Equivalence of the rotation and commutator definitions of a tensor operator

A spherical tensor operator of rank k is a set of 2k + 1 operators T_kq, with q = −k, …, k. It can be defined by the way its members mix under a finite rotation, or by their commutators with the angular momentum. We prove that the two definitions select the same sets and derive a double-commutator identity that gives the rank. We then apply both results to the spin operators of a model of the O₂ molecule in its S = 1 ground state.

1. Premises and conventions

Premise 1: finite dimension. The state space has finite dimension, so every operator is a square matrix. The exponential series of any such matrix X converges, and the derivative of exp(θX) with respect to θ is X exp(θX) = exp(θX) X. The commutator [X, Y] = XY − YX is linear in each argument. Writing out the terms shows that it obeys the product rule

[X, YZ] = [X, Y] Z + Y [X, Z].   (1)

Premise 2: angular momentum. Angular momentum is measured in units of ħ. Its components Jx, Jy, Jz are Hermitian and satisfy

[Jx, Jy] = iJz,   [Jy, Jz] = iJx,   [Jz, Jx] = iJy.   (2)

The indexes a and b run over x, y, z. The ladder operators are J± = Jx ± iJy, so that Jx = (J₊ + J₋)/2 and Jy = (J₊ − J₋)/(2i). In terms of them, (2) reads

[Jz, J±] = ±J±,   [J₊, J₋] = 2Jz.   (3)

Premise 3: rotations. Rotations are active: they turn the system and leave the coordinate axes fixed. By Euler's rotation theorem, each rotation is a turn through some angle θ about some unit vector n. The angle is counted by the right-hand rule. The operator of this rotation is

R = exp(−iθN),   N = n·J = nx Jx + ny Jy + nz Jz.   (4)

Since N is Hermitian, R is unitary, with R⁻¹ = exp(+iθN). A state |ψ⟩ turns into R|ψ⟩, and an operator X turns into R X R⁻¹.

Premise 4: the standard matrices of rank k. The rank k is a non-negative integer, and the indexes p, q, r run from −k to k in unit steps. Define the real, non-negative coefficients

c±(q) = √[k(k + 1) − q(q ± 1)].   (5)

In the Condon–Shortley phase convention, angular momentum k is represented by the matrices of size 2k + 1 with entries

(jz)_pq = q δ_pq,   (j±)_pq = c±(q) δ_p,q±1.   (6)

Here δ is the Kronecker symbol, and the first index labels the row. We set jx = (j₊ + j₋)/2 and jy = (j₊ − j₋)/(2i). The Wigner matrix of the rotation (4) is

D = D^k(R) = exp(−iθM),   M = n·j = nx jx + ny jy + nz jz.   (7)

Two kinds of matrices are now in play. The operators J_a, N, R and T_kq act on the states of the system. The matrices j_a, M and D act on the label q, and their size is fixed by k, whatever the dimension of the state space. Their entries are plain numbers, which can be moved past any operator.

2. The statement

While k is fixed, write T_q for T_kq.

The rotation definition requires that, for every axis n, every angle θ and every q,

R T_q R⁻¹ = Σ_p T_p D_pq.   (A)

The sum runs over the first index of D, so column q of D lists the weights in the rotated T_q.

The commutator definition requires that, for every q,

[Jz, T_q] = q T_q,   [J±, T_q] = c±(q) T_q±1.   (B)

Since c₊(k) = 0 and c₋(−k) = 0, the right side is read as zero when q ± 1 leaves the allowed range.

Theorem. Under Premises 1 to 4, (A) holds if and only if (B) holds. Either of them implies

Σ_a [J_a, [J_a, T_q]] = k(k + 1) T_q.   (8)

3. Step 1: write the commutators as one formula

Multiply the entries (6) by T_p and sum over p. The Kronecker symbol picks out one term in each sum:

Σ_p T_p (jz)_pq = q T_q,

Σ_p T_p (j±)_pq = c±(q) T_q±1.

These are the right sides of (B). So (B) says that taking the commutator with Jz, J₊ or J₋ has the same effect as mixing the T_p with the matrix jz, j₊ or j₋.

Now Jx and Jy are formed from J₊ and J₋ with the same coefficients that form jx and jy from j₊ and j₋. Take half the sum of the two ladder relations, and then their difference divided by 2i. Together with the z relation this gives

[J_a, T_q] = Σ_p T_p (j_a)_pq   for a = x, y, z.   (C)

Conversely, the x relation of (C) plus or minus i times the y relation returns the ladder relations. Hence (B) and (C) are equivalent.

Multiplying (C) by n_a and summing over a extends it to any axis:

[N, T_q] = Σ_p T_p M_pq.   (9)

It remains to prove that (A) and (C) are equivalent.

4. Step 2: from rotations to commutators

Fix the axis n and let X be an operator that does not depend on θ. By Premise 1, dR/dθ = −iRN and d(R⁻¹)/dθ = +iNR⁻¹. Differentiating the product R X R⁻¹ factor by factor gives

d(R X R⁻¹)/dθ = −iRNXR⁻¹ + iRXNR⁻¹ = −i R [N, X] R⁻¹.   (10)

Assume (A). Its two sides are equal for all θ, so their derivatives are equal too. By (10), the derivative of the left side is −i R [N, T_q] R⁻¹. By (7), the derivative of the right side is −i Σ_p T_p (MD)_pq.

At θ = 0 both R and D are unit matrices, and the equality of the derivatives becomes

−i [N, T_q] = −i Σ_p T_p M_pq.

Cancelling −i leaves (9). Choosing n along x, y and z in turn gives (C), and Step 1 then gives (B). This proves that (A) implies (B).

5. Step 3: from commutators to rotations

Now assume (B), so that (9) holds for every axis. We must recover a statement about finite angles from one about derivatives at zero angle. The plan is to rotate the operators with R, undo the expected mixing with D⁻¹, and show that the result does not change with θ.

Fix n and define

U_p(θ) = R T_p R⁻¹,

G_q(θ) = Σ_p U_p(θ) (D⁻¹)_pq,   (11)

where D⁻¹ = exp(+iθM).

First find the derivative of U_p. Insert (9) into (10) and move the numbers M_rp outside the product of operators:

dU_p/dθ = −i R (Σ_r T_r M_rp) R⁻¹ = −i Σ_r U_r M_rp.   (12)

Next, Premise 1 gives d(D⁻¹)/dθ = +iMD⁻¹. The derivative of (11) therefore has two terms:

dG_q/dθ = −i Σ_p Σ_r U_r M_rp (D⁻¹)_pq + i Σ_p U_p (MD⁻¹)_pq.

In the first term the sum over p is a matrix product, equal to (MD⁻¹)_rq. In the second term rename the summation index p as r. Then

dG_q/dθ = −i Σ_r U_r (MD⁻¹)_rq + i Σ_r U_r (MD⁻¹)_rq = 0.

Every matrix element of G_q has zero derivative on the whole θ axis and is therefore constant. At θ = 0 the definition (11) gives G_q = T_q. For all θ, then,

Σ_r U_r (D⁻¹)_rp = T_p.

Multiply by D_pq and sum over p. Since Σ_p (D⁻¹)_rp D_pq = δ_rq, the left side reduces to U_q:

R T_q R⁻¹ = Σ_p T_p D_pq.

The axis and the angle were arbitrary, so this is (A). With Step 2, the equivalence is proved.

Step 2 used (A) in a neighbourhood of θ = 0 about the three coordinate axes, while Step 3 returned it for all rotations. A set that obeys (A) for small angles about x, y and z therefore obeys it for every axis and every angle.

6. Step 4: successive rotations

Let the rotation R₂ be followed by R₁, with Wigner matrices D₂ and D₁. Applying (A) twice gives

R₁R₂ T_q (R₁R₂)⁻¹ = Σ_p R₁ T_p R₁⁻¹ (D₂)_pq = Σ_r T_r (D₁D₂)_rq.

With the index placement of (A), the Wigner matrices thus multiply in the same order as the rotation operators.

In particular, take a rotation given by Euler angles, R = exp(−iαJz) exp(−iβJy) exp(−iγJz). Because jz is diagonal, its mixing matrix has the entries

D_pq = exp(−ipα) d_pq(β) exp(−iqγ),   where d(β) = exp(−iβjy).

7. Step 5: the double commutator

For any operator X define

K(X) = Σ_a [J_a, [J_a, X]].

The map K is linear in X. Express Jx and Jy through J₊ and J₋. The terms with two J₊, and those with two J₋, have the weight +1/4 in the x part and −1/4 in the y part, so they cancel. The mixed terms have the weight +1/4 in both parts, so they add:

K(X) = [Jz, [Jz, X]] + ½ [J₊, [J₋, X]] + ½ [J₋, [J₊, X]].   (13)

Put X = T_q and use (B) twice in each term. From (5), c₊(q − 1) = c₋(q) and c₋(q + 1) = c₊(q). Hence

[Jz, [Jz, T_q]] = q² T_q,

[J₊, [J₋, T_q]] = c₋(q) c₊(q − 1) T_q = [k(k + 1) − q(q − 1)] T_q,

[J₋, [J₊, T_q]] = c₊(q) c₋(q + 1) T_q = [k(k + 1) − q(q + 1)] T_q.

The last two results also hold at the ends of the range, q = −k and q = k respectively, where both sides vanish. Half their sum is [k(k + 1) − q²] T_q. Adding the first line cancels q² and leaves

K(T_q) = k(k + 1) T_q,

which is (8). The factor does not depend on q. By linearity, every linear combination of the components of a rank-k tensor obeys the same equation.

The identity has a direct meaning in terms of rotations. Applying (10) twice gives the Taylor series

R X R⁻¹ = X − iθ [N, X] − (θ²/2) [N, [N, X]] + …

Average this over the six rotations through +θ and −θ about x, y and z. The odd powers of θ cancel, and the average is X − (θ²/6) K(X) up to terms of order θ⁴. To second order in θ, this averaging multiplies each component of a rank-k tensor by 1 − k(k + 1)θ²/6.

Equation (8) does not imply (B). Take a tensor with k ≥ 1 and non-zero components, and double the component with q = k while leaving the others unchanged. Each member of the new set still obeys (8). Its lowering relation at q = k fails, because the left side has doubled and the right side has not.

8. Spherical and Cartesian tensors built from a spin

Let the system be a single spin, so that J_a = S_a. The operator S·S = Sx² + Sy² + Sz² commutes with each S_a. It satisfies (B) with k = 0 and is a scalar. We shall also use S₊S₋ + S₋S₊ = 2(S·S − Sz²), which follows from S± = Sx ± iSy.

For rank 1, define

T_1,0 = Sz,   T_1,±1 = ∓S±/√2.

The relations (3) give [Sz, T_1,q] = q T_1,q and

[S±, T_1,0] = √2 T_1,±1,   [S±, T_1,∓1] = √2 T_1,0,   [S±, T_1,±1] = 0.

These are the relations (B) for k = 1.

For rank 2, define

T_2,±2 = S±²/2,

T_2,±1 = ∓(S± Sz + Sz S±)/2,

T_2,0 = (3Sz² − S·S)/√6.   (14)

By (1) and (3), the commutator of Sz with a product returns that product, multiplied by the number of factors S₊ minus the number of factors S₋. Thus [Sz, T_2,q] = q T_2,q.

For the lowering relations use (1) with [S₋, S₊] = −2Sz and [S₋, Sz] = S₋:

[S₋, T_2,2] = −(S₊Sz + SzS₊) = 2 T_2,1,

[S₋, T_2,1] = 2Sz² − (S₊S₋ + S₋S₊)/2 = 3Sz² − S·S = √6 T_2,0,

[S₋, T_2,0] = (3/√6)(S₋Sz + SzS₋) = √6 T_2,−1,

[S₋, T_2,−1] = S₋² = 2 T_2,−2,

[S₋, T_2,−2] = 0.

The coefficients 2, √6, √6, 2, 0 are the values of c₋(q) for k = 2 and q = 2, 1, 0, −1, −2.

The raising relations follow by taking Hermitian adjoints, marked †. The operators (14) satisfy (T_2,q)† = (−1)^q T_2,−q, and S₋† = S₊. Taking the adjoint reverses the order in a commutator, so the lowering relation for q becomes

[S₊, T_2,−q] = c₋(q) T_2,−q+1.

Since c₋(q) = c₊(−q), this is the raising relation for −q. All of (B) holds, and the theorem guarantees (A) for every rotation.

To connect these sets with Cartesian components, split a product of two spin components into three parts:

S_a S_b = δ_ab (S·S)/3 + ½ [S_a, S_b] + Q_ab,

Q_ab = (S_a S_b + S_b S_a)/2 − δ_ab (S·S)/3.

The array Q_ab is symmetric and its diagonal components sum to zero, so it is fixed by five components. Inserting S± = Sx ± iSy into (14) gives

T_2,0 = √(3/2) Q_zz,

T_2,±1 = ∓(Q_xz ± iQ_yz),

T_2,±2 = (Q_xx − Q_yy)/2 ± iQ_xy.

These five relations, with the zero diagonal sum, can be solved for each Q_ab as a combination of the T_2,q. By (2), the commutator part of S_a S_b is zero or a multiple of one spin component, and so a combination of the T_1,q. The three parts therefore have ranks 0, 1 and 2, and by (8) the map K multiplies them by 0, 2 and 6.

9. Numerical illustration: tilting the axis of an O₂ molecule

Take the three spin states |m⟩, with m = +1, 0, −1, of the S = 1 ground state of O₂. On this space S·S = 2. As a model, treat the molecular axis as a fixed unit vector u and give the spin the energy operator

H = Δ [(u·S)² − 2/3].

We assume the round value Δ = 0.5 meV, so the energies below belong to this model. The task is to find the matrix of H when the axis is tilted from z towards x by β = 30°. We do it once by rotating states and once by mixing tensor components.

For u along z, the operator is

H₀ = Δ (Sz² − 2/3) = Δ √(2/3) T_2,0.

The tilt is the rotation R = exp(−iβSy). By (10) and (2), the β derivative of R Sz R⁻¹ is R Sx R⁻¹, and that of R Sx R⁻¹ is −R Sz R⁻¹. With the starting values Sz and Sx, the solution is R Sz R⁻¹ = Sz cos β + Sx sin β. This is u·S for the tilted axis, and squaring it shows that H = R H₀ R⁻¹.

First route: rotate the states. For spin 1, the matrices (6) give

S₊ = √2 (|+1⟩⟨0| + |0⟩⟨−1|),   Sz² = 1 − |0⟩⟨0|.

Hence H₀ = Δ (1/3 − |0⟩⟨0|) and H = Δ (1/3 − |v⟩⟨v|), where |v⟩ = R|0⟩. The eigenvalues of Sy are 1, 0 and −1, so Sy³ = Sy and the exponential series sums to

R = 1 − iSy sin β + Sy² (cos β − 1).

Using −iSy|0⟩ = −(|+1⟩ − |−1⟩)/√2 and Sy²|0⟩ = |0⟩, we obtain

|v⟩ = cos β |0⟩ − (sin β/√2)(|+1⟩ − |−1⟩).

Writing H(m′, m) for ⟨m′|H|m⟩, we read off

H(+1, +1) = Δ (1/3 − ½ sin²β),   H(0, 0) = Δ (1/3 − cos²β),

H(+1, 0) = Δ sin β cos β/√2,   H(+1, −1) = ½ Δ sin²β.   (15)

Second route: mix the tensor components. By (A),

H = Δ √(2/3) Σ_p T_2,p w_p,

where w_p = d_p0(β) is the column q = 0 of the rank-2 matrix exp(−iβjy). This column starts from w_p = δ_p0 at β = 0 and obeys dw/dβ = −½ (j₊ − j₋) w. With a prime for d/dβ, the entries (6) turn this into

w₂′ = −w₁,   w₁′ = w₂ − √(3/2) w₀,   w₀′ = √(3/2) (w₁ − w₋₁),

w₋₁′ = √(3/2) w₀ − w₋₂,   w₋₂′ = w₋₁.

A linear system with constant coefficients has one solution for given starting values. Substitution confirms that here it is

w₀ = (3cos²β − 1)/2,

w₁ = −w₋₁ = −√(3/2) sin β cos β,

w₂ = w₋₂ = √(3/8) sin²β.

At the chosen tilt, w₀ = 0.6250, w₁ = -0.5303 and w₂ = 0.1531. The squares of the five weights sum to 1, as they must for a column of a unitary matrix.

For spin 1 the operators (14) are

T_2,2 = |+1⟩⟨−1|,

T_2,1 = −(|+1⟩⟨0| − |0⟩⟨−1|)/√2,

T_2,0 = (|+1⟩⟨+1| − 2|0⟩⟨0| + |−1⟩⟨−1|)/√6,

and the adjoint relation supplies the other two. Each matrix element H(m′, m) receives the single term with p = m′ − m:

H(+1, +1) = Δ w₀/3,   H(0, 0) = −2Δ w₀/3,

H(+1, 0) = −Δ w₁/√3,   H(+1, −1) = √(2/3) Δ w₂.   (16)

The two routes give the same values, listed here in meV:

Element      Rotated states (15)      Mixed components (16)
H(+1, +1)    0.1042                   0.1042
H(0, 0)      -0.2083                  -0.2083
H(+1, 0)     0.1531                   0.1531
H(+1, −1)    0.0625                   0.0625

Because R is unitary, the tilt leaves the energy levels unchanged. The state |v⟩ lies at −2Δ/3 = -0.3333 meV, and the two states orthogonal to it lie at Δ/3 = 0.1667 meV.

Rotating the states and mixing the tensor components give the same matrix elements at other tilts too: in the plot against β, with Δ = 0.5 meV held fixed, the points from (16) fall on the curves from (15). Although the levels stay fixed, the elements change, and the two diagonal ones pass through zero together where cos²β = 1/3. The element H(+1, 0) peaks when the axis lies midway between z and x, while H(+1, −1) grows steadily and reaches Δ/2 with the axis along x.

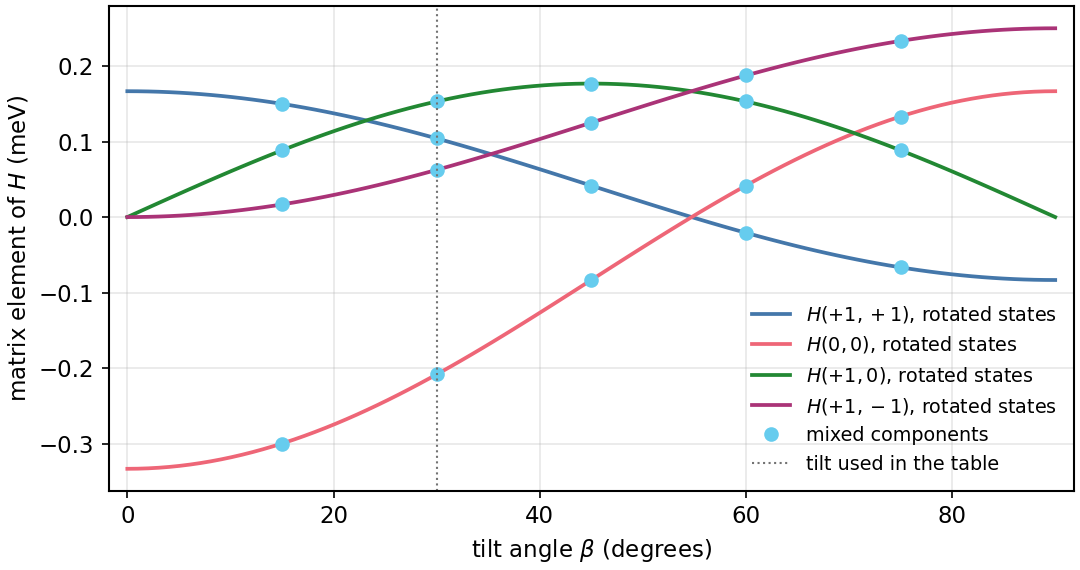

Finally, H is a combination of rank-2 components, so (8) requires K(H) = 6H. Multiplying out the 3 × 3 matrices, the (+1, 0) element of [S_a, [S_a, H]] is 0.1531 meV for a = x, 0.6124 meV for a = y and 0.1531 meV for a = z. The sum is 0.9186 meV. Dividing it by H(+1, 0) = 0.1531 meV gives 6.000, the value of k(k + 1) for k = 2.